# Solution key: inferring the parameters of a pairing hydrogen chain

## Problem

A linear chain of H atoms has one orbital and one electron per atom and pairs into H₂ units. A band calculation at fixed cell length, with two atoms per cell, gives the readings below. They were made up for this exercise and rounded as data are. The errors are standard deviations and are taken as independent; the cell length is imposed and has no error.

| Quantity | Symbol | Reading | Error |
|---|---|---|---|
| Cell length | $L=2a$ | 2.000 Å | none |
| Short spacing | $d_s$ | 0.902 Å | 0.003 Å |
| Lowest to highest band energy | $W$ | 10.2 eV | 0.1 eV |
| Gap between the two bands | $E_g$ | 1.84 eV | 0.05 eV |
| Energy gained by pairing, per atom | $\varepsilon$ | 26 meV | 1 meV |

The chain is described by the Su–Schrieffer–Heeger (SSH) model. The hopping across a bond is $t_0-\alpha x$ and the elastic energy of a bond is $Kx^2/2$, where $x$ is the change of its spacing from $a$. Terms linear in $x$ cancel in the sum over bonds because the cell length is fixed. The ions are static, the temperature is zero, the chain is infinite, and the electrons interact with each other through no further term.

1. Relate the readings to the model.
2. Show that the uniform chain is unstable at any coupling, and find the gap at weak coupling.
3. Infer $t_0$, $\alpha$, $K$ and the dimensionless coupling $\lambda=2\alpha^2/(\pi t_0K)$.
4. Carry the errors of the data through to these parameters.
5. Use the reading of $\varepsilon$, left out of part 3, to test the model.

## Part 1: what the readings measure (4 marks)

Let atom $n$ be displaced by $u_n=(-1)^nu$ with $u>0$. The spacings alternate between $a-2u$ and $a+2u$, and the hoppings between

$$t_1=t_0+2\alpha u,\qquad t_2=t_0-2\alpha u .$$

With $\theta=2ka$ the phase gained per cell, the Hamiltonian of one spin is

$$h(\theta)=-\begin{pmatrix}0&t_1+t_2e^{-i\theta}\\ t_1+t_2e^{i\theta}&0\end{pmatrix}.$$

Its square is a multiple of the unit matrix, so the band energies are $\pm|t_1+t_2e^{i\theta}|$. Define

$$z=\frac{2\alpha u}{t_0}.$$

Then

$$\epsilon_\pm(\theta)=\pm2t_0\sqrt{\cos^2\tfrac{\theta}{2}+z^2\sin^2\tfrac{\theta}{2}} .$$

For $0<z<1$ the root lies between $z$, reached at $\theta=\pi$, and 1, reached at $\theta=0$. Therefore

$$W=4t_0,\qquad E_g=4t_0z=8\alpha u,\qquad z=\frac{E_g}{W}.$$

The half gap is $\Delta=E_g/2=4\alpha u$. The difference between the long and the short spacing is

$$D=4u=L-2d_s .$$

Three independent combinations of data are thus available for three parameters: $W$ fixes $t_0$, the ratio $E_g/D$ fixes $\alpha$, and the condition that the chain rests at its energy minimum fixes $K$.

## Part 2: Peierls theorem and the gap (6 marks)

**Energy.** At half filling the lower band is full. There is one cell for every two atoms and each state holds two electrons, so the electronic energy per atom is the average of $\epsilon_-$ over $\theta$. Each bond changes its spacing by $2u$ in magnitude, and there is one bond per atom, so the elastic energy per atom is $2Ku^2$. With $\varphi=\theta/2$,

$$\frac{E(u)}{N}=-\frac{4t_0}{\pi}\,\mathcal E(1-z^2)+2Ku^2,\qquad
\mathcal E(1-z^2)=\int_0^{\pi/2}\!\sqrt{\cos^2\varphi+z^2\sin^2\varphi}\;d\varphi .$$

Here $\mathcal E(m)$ is the complete elliptic integral of the second kind with parameter $m=1-z^2$. The prefactor can be checked at $z=1$, where $t_2=0$ and the chain consists of separate pairs. Each pair then has two electrons at energy $-2t_0$, which gives $-2t_0$ per atom. The formula gives the same, since $\mathcal E(0)=\pi/2$.

**Slope.** Substituting $u=t_0z/(2\alpha)$ turns the elastic term into $t_0z^2/(\pi\lambda)$. Differentiation gives

$$\frac{1}{N}\frac{dE}{dz}=\frac{4t_0}{\pi}\,z\left[\frac{1}{2\lambda}-S(z)\right],\qquad
S(z)=\int_0^{\pi/2}\!\frac{\sin^2\varphi\;d\varphi}{\sqrt{\cos^2\varphi+z^2\sin^2\varphi}} .$$

In terms of the complete elliptic integral of the first kind $\mathcal K(m)$,

$$S(z)=\frac{\mathcal K(1-z^2)-\mathcal E(1-z^2)}{1-z^2}.$$

**Small $z$.** Put $q=\pi/2-\varphi$ and split the integral at $\eta$ with $z\ll\eta\ll1$. The inner part is

$$\int_0^\eta\frac{dq}{\sqrt{q^2+z^2}}\to\ln\frac{2\eta}{z}.$$

In the outer part $z$ can be set to zero:

$$\int_\eta^{\pi/2}\frac{\cos^2q}{\sin q}\,dq=\Big[\ln\tan\tfrac q2+\cos q\Big]_\eta^{\pi/2}\to\ln\frac2\eta-1 .$$

The split point cancels in the sum, which leaves

$$S(z)\to\ln\frac4z-1\qquad(z\to0).$$

**Instability.** Because $S$ grows without bound as $z\to0$, the bracket in the slope is negative near $z=0$ for every $\lambda>0$. The energy therefore falls as soon as the chain begins to pair. This is the Peierls theorem for the half-filled chain under the stated premises. Integrating the slope shows the competing terms:

$$\frac{E(u)-E(0)}{N}\to\frac{4t_0}{\pi}\left[\frac{z^2}{4\lambda}-\frac{z^2}{2}\left(\ln\frac4z-\frac12\right)\right].$$

The elastic cost is proportional to $z^2$, and the electronic gain contains $z^2\ln(1/z)$.

**Equilibrium.** The integrand of $S$ decreases with $z$ at every $\varphi>0$, so $S$ decreases from infinity at $z=0$ to $\pi/4$ at $z=1$. For $\lambda<2/\pi$ there is one root $z_0$ between 0 and 1 of

$$S(z_0)=\frac{1}{2\lambda}.$$

The slope is negative below the root and positive above it, so the root is a minimum. At weak coupling, inserting the limiting form of $S$ gives $z_0=4e^{-1-1/(2\lambda)}$ and

$$\Delta_0=2t_0z_0=8t_0\exp\!\left[-\left(1+\frac1{2\lambda}\right)\right].$$

The full gap is $2\Delta_0$.

## Part 3: the parameters (4 marks)

The readings are those of the chain at equilibrium, so $z_0=E_g/W$. Solving the relations of parts 1 and 2 for the parameters gives

$$t_0=\frac W4,\qquad \alpha=\frac{E_g}{2D},\qquad \lambda=\frac{1}{2S(z_0)},\qquad
K=\frac{4\alpha^2S(z_0)}{\pi t_0}=\frac{4E_g^2\,S(E_g/W)}{\pi WD^2}.$$

The intermediate values are

- $D=$ 0.196 Å, so $u_0=D/4=$ 0.049 Å;
- $z_0=$ 0.1804;
- $S(z_0)=$ 2.143.

The parameters follow:

- $t_0=$ 2.550 eV;
- $\alpha=$ 4.69 eV/Å;
- $K=$ 23.6 eV/Å²;
- $\lambda=$ 0.2333.

This $\lambda$ lies below $2/\pi$, as the root between 0 and 1 requires. Inserting $t_0$, $\alpha$ and $K$ into $E(u)$ and minimising returns the displacement $u_0$ that was read off.

**Choice of formula.** Solving the weak-coupling formula for $\lambda$ instead gives

$$\lambda_w=\frac{1}{2[\ln(4/z_0)-1]},$$

which equals 0.2382. It exceeds the value from the full $S$ by 2.1 percent. Part 4 shows that this shift is larger than the error of $\lambda$ that comes from the data, so the full $S$ is used.

## Part 4: how the errors carry through (8 marks)

**Errors of the inputs.** Since $L$ is fixed, a shift of $d_s$ moves the long spacing by the same amount in the opposite direction. Hence $\delta D=-2\,\delta d_s$ and $\sigma_D=2\sigma_{d}$. Treating the two spacings as independent would give $\sqrt2\,\sigma_d$, which is too small by a factor $\sqrt2$. The relative errors are

- $r_E=\sigma_E/E_g=$ 2.7 percent;
- $r_W=\sigma_W/W=$ 0.98 percent;
- $r_D=2\sigma_d/D=$ 3.1 percent.

**Sensitivity of $S$.** Define the logarithmic slope

$$p=-\frac{d\ln S}{d\ln z}.$$

The standard derivatives of the elliptic integrals give $d(\mathcal K-\mathcal E)/dm=\mathcal E/[2(1-m)]$. With $m=1-z^2$ and $S=(\mathcal K-\mathcal E)/m$ this becomes

$$p=\frac{\mathcal E(1-z^2)-2z^2S}{(1-z^2)\,S}.$$

At $z_0$ its value is 0.436. For $z\to0$ it tends to $1/S=2\lambda$.

**Linear propagation.** To first order in the errors, the logarithms of the formulas in part 3 give

$$\delta\ln t_0=\delta\ln W,\qquad \delta\ln\alpha=\delta\ln E_g-\delta\ln D,$$

$$\delta\ln\lambda=p\,(\delta\ln E_g-\delta\ln W),$$

$$\delta\ln K=(2-p)\,\delta\ln E_g-(1-p)\,\delta\ln W-2\,\delta\ln D .$$

As a check, $2\,\delta\ln\alpha-\delta\ln t_0-\delta\ln K$ reproduces $\delta\ln\lambda$. For independent readings the contributions add in quadrature:

$$r_\alpha^2=r_E^2+r_D^2,\qquad r_\lambda^2=p^2(r_E^2+r_W^2),$$

$$r_K^2=(2-p)^2r_E^2+(1-p)^2r_W^2+4r_D^2 .$$

| Parameter | Value | Error | Relative error (percent) |
|---|---|---|---|
| $t_0$ (eV) | 2.550 | 0.025 | 0.98 |
| $\alpha$ (eV/Å) | 4.69 | 0.19 | 4.1 |
| $K$ (eV/Å²) | 23.6 | 1.8 | 7.5 |
| $\lambda$ | 0.2333 | 0.0029 | 1.3 |

**The weakest reading.** The three contributions to $r_K$ are 4.3 percent from the gap, 0.55 percent from the band range and 6.1 percent from the spacing. The spacing contributes most. Halving $\sigma_d$ would lower $r_K$ to 5.3 percent.

**Correlation.** The inferred $\alpha$ and $K$ share the errors of $E_g$ and $D$. Their covariance and correlation coefficient are

$$\langle\delta\ln\alpha\,\delta\ln K\rangle=(2-p)r_E^2+2r_D^2,\qquad
\rho=\frac{(2-p)r_E^2+2r_D^2}{r_\alpha r_K}.$$

The value of $\rho$ is 0.990. If $\lambda$ were computed from the tabulated $t_0$, $\alpha$ and $K$ with their errors treated as independent, its relative error would come out as

$$\sqrt{4r_\alpha^2+r_W^2+r_K^2},$$

which is 11 percent instead of 1.3 percent. The independent treatment leaves out the correlations: in $\alpha^2/K$ the relative error of $D$ cancels, and that of $E_g$ enters with the factor $2-(2-p)=p$.

The same care is needed when the parameters are used to predict the gap. From $\delta\ln z_0=\delta\ln\lambda/p$, an error in $\lambda$ is magnified by $1/p$, which is 2.3 here. The independent treatment would thus assign an error of 26 percent to $E_g/W$, although this ratio was read with an error of 2.9 percent.

## Part 5: test with the energy gain (3 marks)

Insert $2Ku_0^2=(4t_0/\pi)\,z_0^2S(z_0)/2$ into the energy of part 2. The energy gained per atom is

$$\varepsilon=\frac{E(0)-E(u_0)}{N}=\frac W\pi\,G(z_0),\qquad G(z)=\mathcal E(1-z^2)-1-\frac{z^2S(z)}2 .$$

It contains neither $D$ nor any parameter beyond $E_g$ and $W$. The reading of $\varepsilon$ therefore tests the model. In the limit $z_0\to0$ it reduces to

$$\varepsilon\to\frac{t_0z_0^2}{\pi}=\frac{E_g^2}{4\pi W}.$$

**Error of the prediction.** Since $d\mathcal E(1-z^2)/dz=zS$, the derivative of $G$ is $dG/dz=pzS/2$. Hence

$$\delta\ln\varepsilon=g\,\delta\ln E_g+(1-g)\,\delta\ln W,\qquad g=\frac{p\,z_0^2\,S(z_0)}{2G(z_0)},$$

with $g\to2$ for $z_0\to0$. Here $g=$ 1.94.

**Comparison.** The model predicts 25.4 ± 1.4 meV per atom, and the reading is 26 ± 1 meV. The difference of 0.6 meV is smaller than the combined standard deviation of 1.7 meV. The four readings are therefore consistent with one SSH chain having the parameters in the table of part 4.

The comparison of the predicted energy gain with its reading is illustrated by the energy per atom relative to the uniform chain, plotted against the displacement $u$ with $t_0=$ 2.550 eV, $\alpha=$ 4.69 eV/Å and $K=$ 23.6 eV/Å² held fixed. The energy falls from $u=0$ to its minimum at $u_0=$ 0.049 Å and then rises. The depth of the minimum is the predicted $\varepsilon$, and the horizontal line at the measured gain lies just below it.

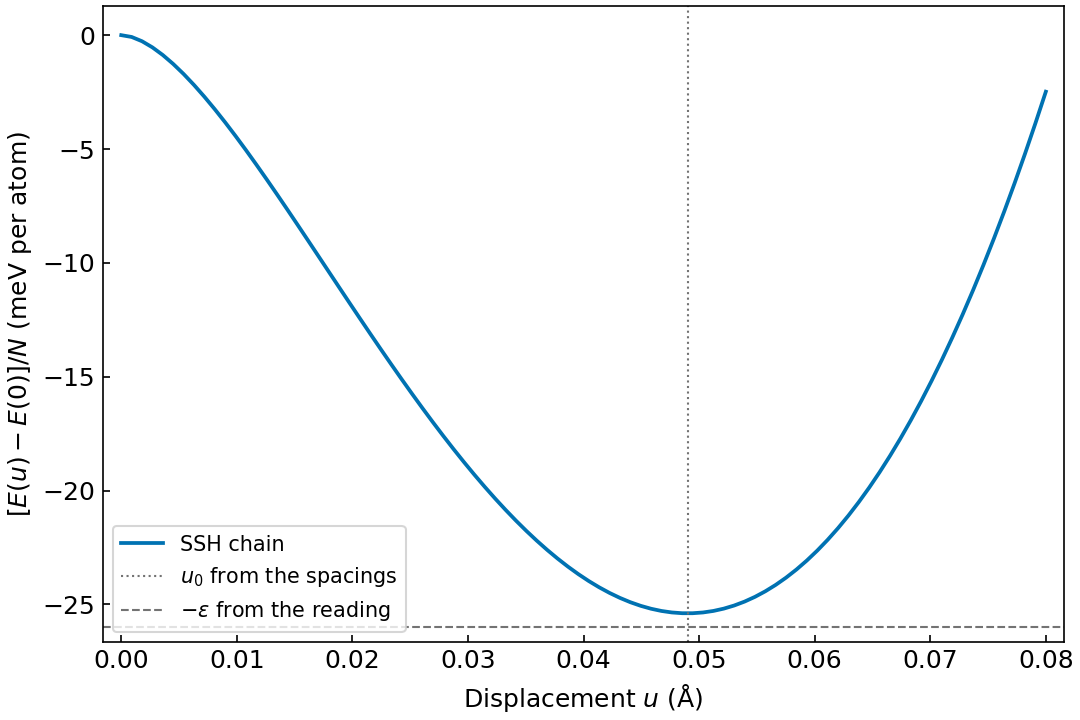

